\section*{Question}

\textbf{How do nearside, farside and encircling paths come out of the partial-wave series?}

I am studying elastic Li + Li scattering at thermal energy, with a potential whose classical deflection function drops below $-\pi$. The partial-wave series contains the detector angle $\theta$, which lies between $0$ and $\pi$, and no label that counts revolutions. How can I rewrite it so that each kind of path has its own term? I would like two independent derivations and the assumptions of each.

\section*{Answer}

\subsection*{Conventions and result}

Take two distinguishable particles of reduced mass $\mu$ and relative energy $E=\hbar^2k^2/2\mu$ in a real central potential $V(r)$. With $\lambda=l+\tfrac12$,
\begin{equation}
f(\theta)=\frac{1}{ik}\sum_{l=0}^{\infty}\lambda\left(e^{2i\eta(\lambda)}-1\right)P_{\lambda-1/2}(\cos\theta),
\label{pw}
\end{equation}
where the real function $\eta(\lambda)$ interpolates the phase shifts. Assume $0<\theta<\pi$ and $\sum_l\lambda|e^{2i\eta}-1|<\infty$. The symbols $P_\nu$ and $Q_\nu$ denote Legendre functions on the cut, with $\nu=\lambda-\tfrac12$ and $Q_0(\cos\theta)=\ln\cot(\theta/2)$.

By Abel's theorem we may insert $e^{-\epsilon\lambda}$ and let $\epsilon\to0^+$. The Legendre generating function gives $\sum_l e^{-\epsilon\lambda}P_l=(2\cosh\epsilon-2\cos\theta)^{-1/2}$, and differentiation gives
\begin{equation}
\sum_{l=0}^{\infty}\lambda e^{-\epsilon\lambda}P_l(\cos\theta)=\frac{\sinh\epsilon}{(2\cosh\epsilon-2\cos\theta)^{3/2}}\longrightarrow0 .
\label{abel}
\end{equation}
The $-1$ in \eqref{pw} therefore drops out:
\begin{equation}
f=\lim_{\epsilon\to0^+}\frac{1}{ik}\sum_{l=0}^{\infty}g(l+\tfrac12),\qquad
g(\lambda)=\lambda e^{2i\eta-\epsilon\lambda}P_{\lambda-1/2}(\cos\theta).
\label{g}
\end{equation}
The Mehler--Dirichlet integral
\begin{equation}
P_{\lambda-1/2}(\cos\theta)=\frac1\pi\int_{-\theta}^{\theta}\frac{e^{i\lambda\varphi}\,d\varphi}{\sqrt{2\cos\varphi-2\cos\theta}}
\label{md}
\end{equation}
shows that this function is entire in $\lambda$ and is bounded, together with its $\lambda$ derivative, wherever $\mathrm{Im}\,\lambda$ is bounded.

The result to be derived is
\begin{equation}
f=\lim_{\epsilon\to0^+}\frac{1}{ik}\sum_{m=-\infty}^{\infty}(-1)^m\int_0^\infty\lambda\,e^{2i\eta+2\pi im\lambda-\epsilon\lambda}P_{\lambda-1/2}(\cos\theta)\,d\lambda ,
\label{poisson}
\end{equation}
with the split
\begin{equation}
P_\nu=Q^{(+)}+Q^{(-)},\qquad Q^{(\pm)}=\frac12\left[P_\nu\mp\frac{2i}{\pi}Q_\nu\right].
\label{split}
\end{equation}
Write $f_m^{(\pm)}$ for the $m$th term of \eqref{poisson} with $Q^{(\pm)}$ in place of $P_\nu$. For $\lambda\sin\theta\gg1$ its phase is stationary where
\begin{equation}
\Theta(\lambda)\equiv2\frac{d\eta}{d\lambda}=\mp\theta-2\pi m .
\label{stat}
\end{equation}

\subsection*{Derivation 1: Fourier series and Legendre's equation}

\textbf{The sum.} Let $\eta$ have a continuous, bounded derivative on $\lambda\ge0$. Then $g$ and $g'$ decay exponentially, and
\begin{equation}
G(x)=\sum_{n=0}^{\infty}g(x+n)
\end{equation}
is continuously differentiable on $0\le x\le1$. Since $G(0)-G(1)=g(0)=0$, its periodic extension is continuous, and its Fourier series $\sum_m c_me^{-2\pi imx}$ converges absolutely to it. Because $e^{2\pi imn}=1$, the unit intervals in the coefficients join up:
\begin{equation}
c_m=\int_0^1G(x)e^{2\pi imx}\,dx=\int_0^\infty g(\lambda)e^{2\pi im\lambda}\,d\lambda .
\end{equation}
At $x=\tfrac12$ the series reads $\sum_l g(l+\tfrac12)=\sum_m(-1)^mc_m$. Inserting this in \eqref{g} gives \eqref{poisson}.

\textbf{The split.} By Legendre's equation, $u_\pm=\sqrt{\sin\theta}\,Q^{(\pm)}$ obey
\begin{equation}
\frac{d^2u_\pm}{d\theta^2}+\left(\lambda^2+\frac{1}{4\sin^2\theta}\right)u_\pm=0 .
\end{equation}
For $\lambda\sin\theta\gg1$ the bracket reduces to $\lambda^2$, so the solutions are combinations of $e^{\pm i\lambda\theta}$. The data at $\theta=\pi/2$ fix the combinations. With $\rho=\Gamma(\tfrac\lambda2+\tfrac14)/\Gamma(\tfrac\lambda2+\tfrac34)$, the Legendre functions have
\begin{equation}
\begin{aligned}
P_\nu(0)&=\frac{\rho}{\sqrt\pi}\cos\frac{\pi\nu}{2}, & Q_\nu(0)&=-\frac{\sqrt\pi\,\rho}{2}\sin\frac{\pi\nu}{2},\\
P_\nu'(0)&=\frac{2}{\sqrt\pi\,\rho}\sin\frac{\pi\nu}{2}, & Q_\nu'(0)&=\frac{\sqrt\pi}{\rho}\cos\frac{\pi\nu}{2}.
\end{aligned}
\end{equation}
At $\theta=\pi/2$ we have $d/d\theta=-d/d(\cos\theta)$, hence
\begin{equation}
u_\pm=\frac{\rho}{2\sqrt\pi}e^{\pm i\pi\nu/2},\qquad
\frac{1}{u_\pm}\frac{du_\pm}{d\theta}=\pm\frac{2i}{\rho^2}.
\end{equation}
Stirling's formula gives $\rho^2\simeq2/\lambda$, so the logarithmic derivative becomes $\pm i\lambda$. Each function is thus a single travelling wave:
\begin{equation}
Q^{(\pm)}\simeq\frac{e^{\pm i(\lambda\theta-\pi/4)}}{\sqrt{2\pi\lambda\sin\theta}} .
\label{wave}
\end{equation}

\textbf{The stationary points.} Apart from the factor $(-1)^me^{-\epsilon\lambda}/ik$, the integrand of $f_m^{(\pm)}$ is now
\begin{equation}
\sqrt{\frac{\lambda}{2\pi\sin\theta}}\;e^{i\Phi},\qquad
\Phi=2\eta+2\pi m\lambda\pm\left(\lambda\theta-\frac\pi4\right).
\label{phase}
\end{equation}
Setting $\Phi'=\Theta+2\pi m\pm\theta$ to zero gives \eqref{stat}, and $\Phi''=\Theta'$. Call a root $\lambda_s$ isolated if $\Theta'(\lambda_s)\ne0$ and, over many widths $|\Theta'|^{-1/2}$ around it, $\Phi$ is close to quadratic and the prefactor close to constant. The Fresnel integral then supplies the factor $\sqrt{2\pi/|\Theta'|}\,e^{i(\pi/4)\,\mathrm{sgn}\,\Theta'}$, and the root contributes
\begin{equation}
f_s=\frac{(-1)^m}{ik}\sqrt{\frac{\lambda_s}{\sin\theta\,|\Theta'(\lambda_s)|}}\;
\exp\left[i\Phi(\lambda_s)+\frac{i\pi}{4}\,\mathrm{sgn}\,\Theta'(\lambda_s)\right].
\label{sp}
\end{equation}

\subsection*{Derivation 2: contour integrals}

\textbf{The sum.} Let $e^{2i\eta}$ be analytic and bounded on the half-strip $\mathrm{Re}\,\lambda\ge0$, $|\mathrm{Im}\,\lambda|\le\delta$, for some $\delta>0$. Put $z=e^{2\pi i\lambda}$. The function $1/(1+z)$ has poles at $\lambda=l+\tfrac12$ with residue $-1/(2\pi i)$, so a clockwise circuit of $g/(1+z)$ around one of them yields $g(l+\tfrac12)$.

Let $C_\pm$ run from $0$ to $\pm i\delta$ and on to $\infty\pm i\delta$. Join them by a vertical segment at a large integer $\mathrm{Re}\,\lambda$. There $z>0$ and $g$ is exponentially small, so the segment's contribution tends to zero, leaving
\begin{equation}
\sum_{l=0}^\infty g(l+\tfrac12)=\int_{C_+}\frac{g\,d\lambda}{1+z}-\int_{C_-}\frac{g\,d\lambda}{1+z}.
\end{equation}
Away from $\lambda=0$ we have $|z|<1$ on $C_+$ and $|z|>1$ on $C_-$. On these paths use, respectively,
\begin{equation}
\begin{aligned}
\frac{1}{1+z}&=\sum_{m=0}^{M}(-1)^mz^m+\frac{(-z)^{M+1}}{1+z},\\
-\frac{1}{1+z}&=\sum_{m=-M}^{-1}(-1)^mz^m+\frac{(-1/z)^{M+1}}{1+1/z}.
\end{aligned}
\end{equation}
The remainders are uniformly bounded and tend to zero for $\lambda\neq0$, so their integrals vanish as $M\to\infty$ by dominated convergence. Each term $gz^m$ is analytic in the half-strip, and Cauchy's theorem returns its path to the real axis. This is \eqref{poisson}.

\textbf{The split.} In \eqref{md}, push the path upward in the $\varphi$ plane. The integrand decays as $\exp[-(\mathrm{Re}\,\lambda+\tfrac12)\,\mathrm{Im}\,\varphi]$, so what remains are the two vertical lines $\varphi=\pm\theta+it$. Hence $P_\nu=I_++I_-$, with
\begin{equation}
I_\pm=\mp\frac{i}{\pi}e^{\pm i\lambda\theta}\int_0^\infty\frac{e^{-\lambda t}\,dt}{\sqrt{2\cos(\theta\pm it)-2\cos\theta}}
\label{edge}
\end{equation}
and the principal square root. To identify these pieces, use the Legendre function of the second kind off the cut and its boundary values:
\begin{equation}
\mathcal Q_\nu(\cosh\alpha)=\int_\alpha^\infty\frac{e^{-\lambda s}\,ds}{\sqrt{2\cosh s-2\cosh\alpha}},\qquad
\mathcal Q_\nu(\cos\theta\mp i0)=Q_\nu\pm\frac{i\pi}{2}P_\nu .
\end{equation}
Setting $s=\alpha+t$ and continuing $\alpha$ to $0^+\mp i\theta$ gives $I_\pm=\mp(i/\pi)\,\mathcal Q_\nu(\cos\theta\mp i0)=Q^{(\pm)}$, which is \eqref{split}.

For $\lambda\sin\theta\gg1$, Watson's lemma replaces the radicand in \eqref{edge} by its small-$t$ form $\mp2it\sin\theta$. With $\int_0^\infty e^{-\lambda t}t^{-1/2}dt=\sqrt{\pi/\lambda}$ and $\mp ie^{\pm i\pi/4}=e^{\mp i\pi/4}$, this gives \eqref{wave}, now for complex $\lambda$ in the half-strip.

\textbf{The saddles.} The integrand again has the form \eqref{phase}. A small shift $\lambda\to\lambda+iy$ multiplies $|e^{i\Phi}|$ by $e^{-y\Phi'}$ to first order in the exponent. The integrand is therefore damped by lifting the path where $\Phi'>0$ and lowering it where $\Phi'<0$. The path crosses the axis at the saddles $\Phi'=0$, which is \eqref{stat}. Along $\lambda=\lambda_s+s\,e^{i(\pi/4)\,\mathrm{sgn}\,\Theta'}$ the quadratic part of $i\Phi$ is $-|\Theta'|s^2/2$, and for an isolated saddle the Gaussian integral gives \eqref{sp}.

\subsection*{The paths behind the labels}

Now take the JWKB phase
\begin{equation}
\eta=\frac{\pi\lambda}{2}+k\lim_{R\to\infty}\left[\int_{r_0}^R\sqrt{1-\frac VE-\frac{b^2}{r^2}}\,dr-R\right],\qquad b=\frac\lambda k ,
\label{jwkb}
\end{equation}
where $r_0$ is the outermost zero of the radicand, assumed simple. The integrand vanishes at $r_0$, so differentiation gives
\begin{equation}
\Theta=\pi-\chi,\qquad \chi=2b\int_{r_0}^\infty\frac{dr}{r^2\sqrt{1-V/E-b^2/r^2}} .
\label{defl}
\end{equation}
Here $\chi$ is the angle swept by the relative position vector on the classical path of impact parameter $b$. Thus $\Theta$ is the classical deflection, positive for repulsion, and $|f_s|^2=b/(\sin\theta\,|d\Theta/db|)$ is the classical cross section of that path.

Condition \eqref{stat} becomes $\chi=2\pi m+(\pi\pm\theta)$. Since $0<\pi\pm\theta<2\pi$, the integer $m$ counts completed revolutions. Terms with $m<0$ have no real stationary point, because $\chi\ge0$, and deflections below $-\pi$ belong to $m\ge1$.

The outgoing velocity has a component proportional to $\sin\Theta$ along the initial impact-parameter vector. For $Q^{(-)}$, $\sin\Theta=\sin\theta>0$: the particle came in on the detector's side of the axis, the \emph{nearside}. For $Q^{(+)}$, $\sin\Theta<0$: it came in on the \emph{farside}.

\subsection*{A model of Li + Li}

Take the distinguishable pair $^6$Li + $^7$Li, with masses 6 amu and 7 amu, in the single model potential
\begin{equation}
V=4D\left[(\sigma/r)^{12}-(\sigma/r)^6\right],
\end{equation}
with assumed parameters $D$ = 30 meV and $\sigma$ = 0.4 nm. All the following numbers are the model's. At $E=k_BT$ with $T$ = 300 K, we have $E/D$ = 0.862 and $k$ = 63.2 nm$^{-1}$.

A turning point is a multiple zero when $E=V+rV'/2$ there. Since
\begin{equation}
V+\tfrac12rV'=\tfrac45D-20D\left[(\sigma/r)^6-\tfrac15\right]^2
\end{equation}
and $E>4D/5$, every turning point is simple. So $\Theta$ is continuous, runs from $\pi$ at $b=0$ to $0$ at large $b$, and is bounded. To first order in $V$, the tail gives $\eta\propto\lambda^{-5}$, so \eqref{pw} converges absolutely. The premises of the Fourier route to \eqref{poisson} are met.

Numerical evaluation of \eqref{defl} gives the minimum $\Theta_{\min}=-1.69\,\pi$, between $-2\pi$ and $-\pi$. The nearside term with $m=1$ therefore has real stationary points for $\theta$ above 56.0$^\circ$. The farside term with $m=1$ and the terms with $m\ge2$ have none. At $\theta=2\pi/3$ the roots of \eqref{stat} are:

\begin{center}
\begin{tabular}{llcccc}
\hline
term & path & $\Theta$ & $\chi$ & $b$ (nm) & $\lambda_s$\\
\hline
$f_0^{(-)}$ & nearside & $2\pi/3$ & $\pi/3$ & 0.214 & 13.55\\
$f_0^{(+)}$ & farside & $-2\pi/3$ & $5\pi/3$ & 0.660 & 41.70\\
$f_0^{(+)}$ & farside & $-2\pi/3$ & $5\pi/3$ & 0.696 & 44.00\\
$f_1^{(-)}$ & nearside, encircling & $-4\pi/3$ & $7\pi/3$ & 0.686 & 43.35\\
$f_1^{(-)}$ & nearside, encircling & $-4\pi/3$ & $7\pi/3$ & 0.691 & 43.69\\
\hline
\end{tabular}
\end{center}

By \eqref{phase} and \eqref{jwkb}, the phases $\Phi$ of the two farside roots differ by 2.4 rad, and those of the two encircling roots by 0.20 rad. The latter difference is below one radian, so the encircling roots are not isolated. Their joint contribution is kept as the integral $f_1^{(-)}$, without the reduction \eqref{sp}.

Comparing the model's deflection $\Theta$ at $E/D$ = 0.862 with the values that \eqref{stat} requires at $\theta=2\pi/3$ gives the five roots of the table as crossings: one nearside, two farside and two encircling. The abscissa is the turning point $r_0$, which grows monotonically with $\lambda$ and spreads out the minimum, a very narrow one in $\lambda$. The two encircling roots lie on either side of $\Theta_{\min}=-1.69\,\pi$, and the curve never reaches $-2\pi$, below which the next farside term would contribute.

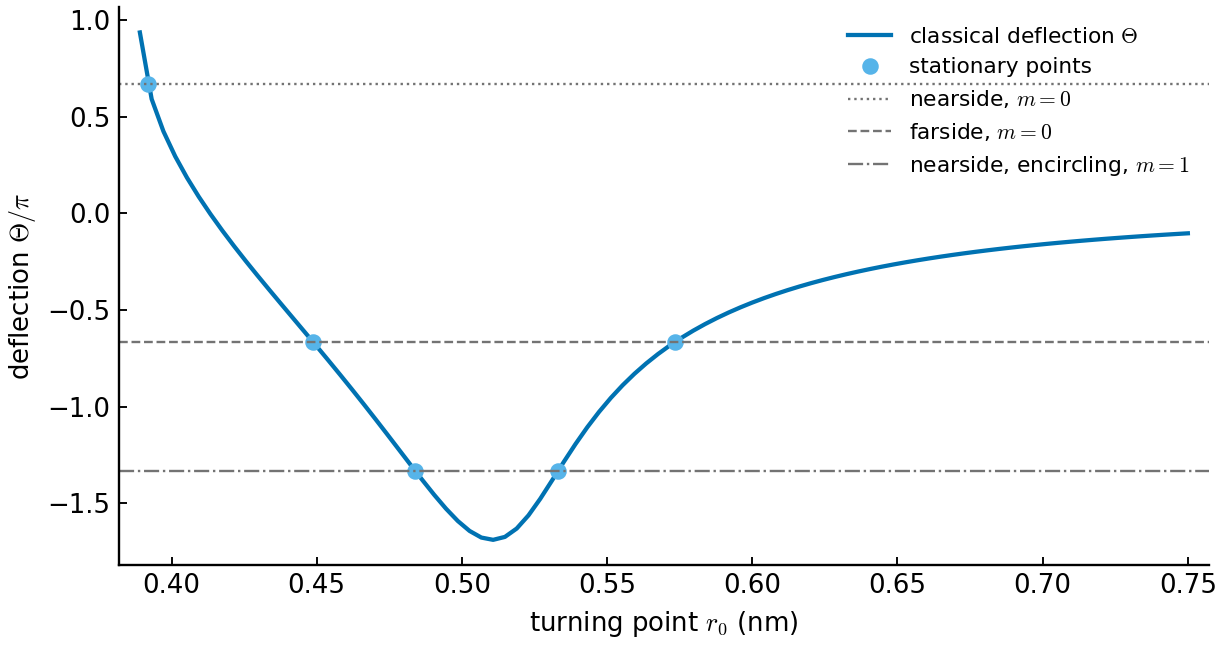

\subsection*{What each route assumes}

\textbf{Both routes} use absolute convergence of \eqref{pw} and take $\epsilon\to0^+$ after the sum over $m$. Both need $0<\theta<\pi$: at $\theta=0$ the sum \eqref{abel} grows as $\epsilon^{-2}$, and at $\theta=\pi$ the integral \eqref{md} diverges unless $\cos\pi\lambda=0$.

\textbf{The Fourier route} uses $\eta$ on the real axis, with a continuous, bounded derivative. It obtains the travelling waves from Legendre's equation and the data at $\theta=\pi/2$.

\textbf{The contour route} needs $e^{2i\eta}$ analytic and bounded on a half-strip, which must therefore be narrow enough to exclude its poles. By Cauchy's estimate this premise implies the Fourier route's, so it is the stronger one. It obtains the travelling waves from integral representations and permits paths in complex $\lambda$.

Under either premise, \eqref{poisson} and \eqref{split} are identities for any admissible interpolation $\eta$. Condition \eqref{stat} adds $\lambda\sin\theta\gg1$, and \eqref{sp} adds isolation of the root. Reading the terms as classical paths adds the JWKB phase \eqref{jwkb}.